# Estimating the plain-averaging error factor from one over-relaxed error pattern

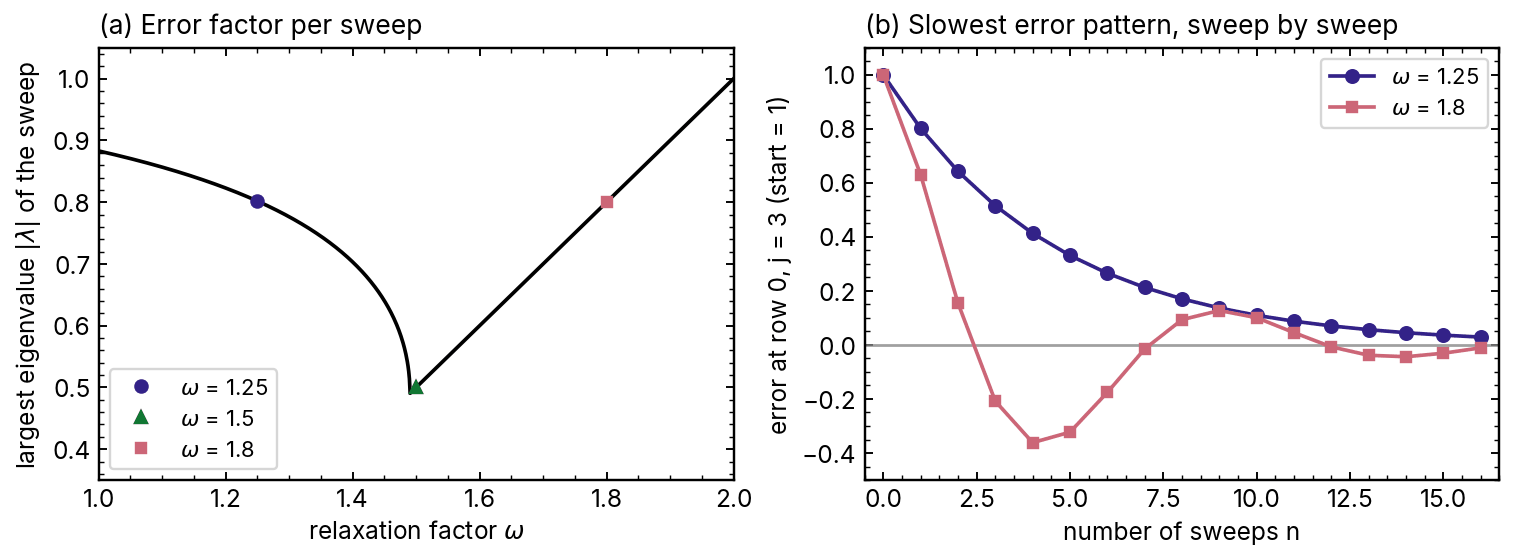

Poisson's equation for a model double-gate transistor, with a made-up semiconductor permittivity, is solved on a small mesh. Each sweep visits the nodes in turn and moves each potential by $\omega$ times the step that would satisfy its local equation. How fast would the error shrink if all nodes were instead updated at once from old values, with no overshoot? The factor per sweep for the slowest pattern, $\mu$, isn't plotted, but the salmon curve in panel (b) contains it. That curve starts with the over-relaxed counterpart of this pattern as the only error, so it has a single rhythm; an arbitrary starting guess would mix several.

**Readings.** The salmon line crosses zero downwards at $n \approx 2.4$ and again at $n \approx 11.9$. One full oscillation therefore takes $9.5 \pm 0.2$ sweeps, a phase advance of

$$\theta = \frac{2\pi}{9.5} = 0.661 \pm 0.014 \text{ rad per sweep.}$$

**Conversion.** On the straight branch of panel (a), the eigenvalues of this pattern are a complex pair of size $\omega-1$ and phase $\pm\theta$. Over-relaxation theory then gives

$$\mu = \frac{2\sqrt{\omega-1}}{\omega}\cos\frac{\theta}{2} = \frac{2\sqrt{0.8}}{1.8}\cos(0.331) = 0.940 \pm 0.002 .$$

The 2 % reading error shrinks to about 0.2 % because the cosine is flat at small angles.

**Meaning.** Simultaneous updating would need $\ln 10/|\ln\mu| \approx 37 \pm 2$ sweeps per tenfold reduction in error. Put the height of the valley floor in panel (a) into the same formula in place of $\mu$, and the long-run cost drops to about three.

**Check.** The same $\mu$ predicts the best setting,

$$\omega_\text{best} = \frac{2}{1+\sqrt{1-\mu^2}} = 1.49 \pm 0.01,$$

which can be compared with the position of the valley.

The decay of the salmon curve could not have supplied this number: to the right of the valley its rate is fixed by $\omega$ alone. There, what the mesh and material contribute shows up in the rhythm of each pattern.

Run time: the calculation behind this took 0.098 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
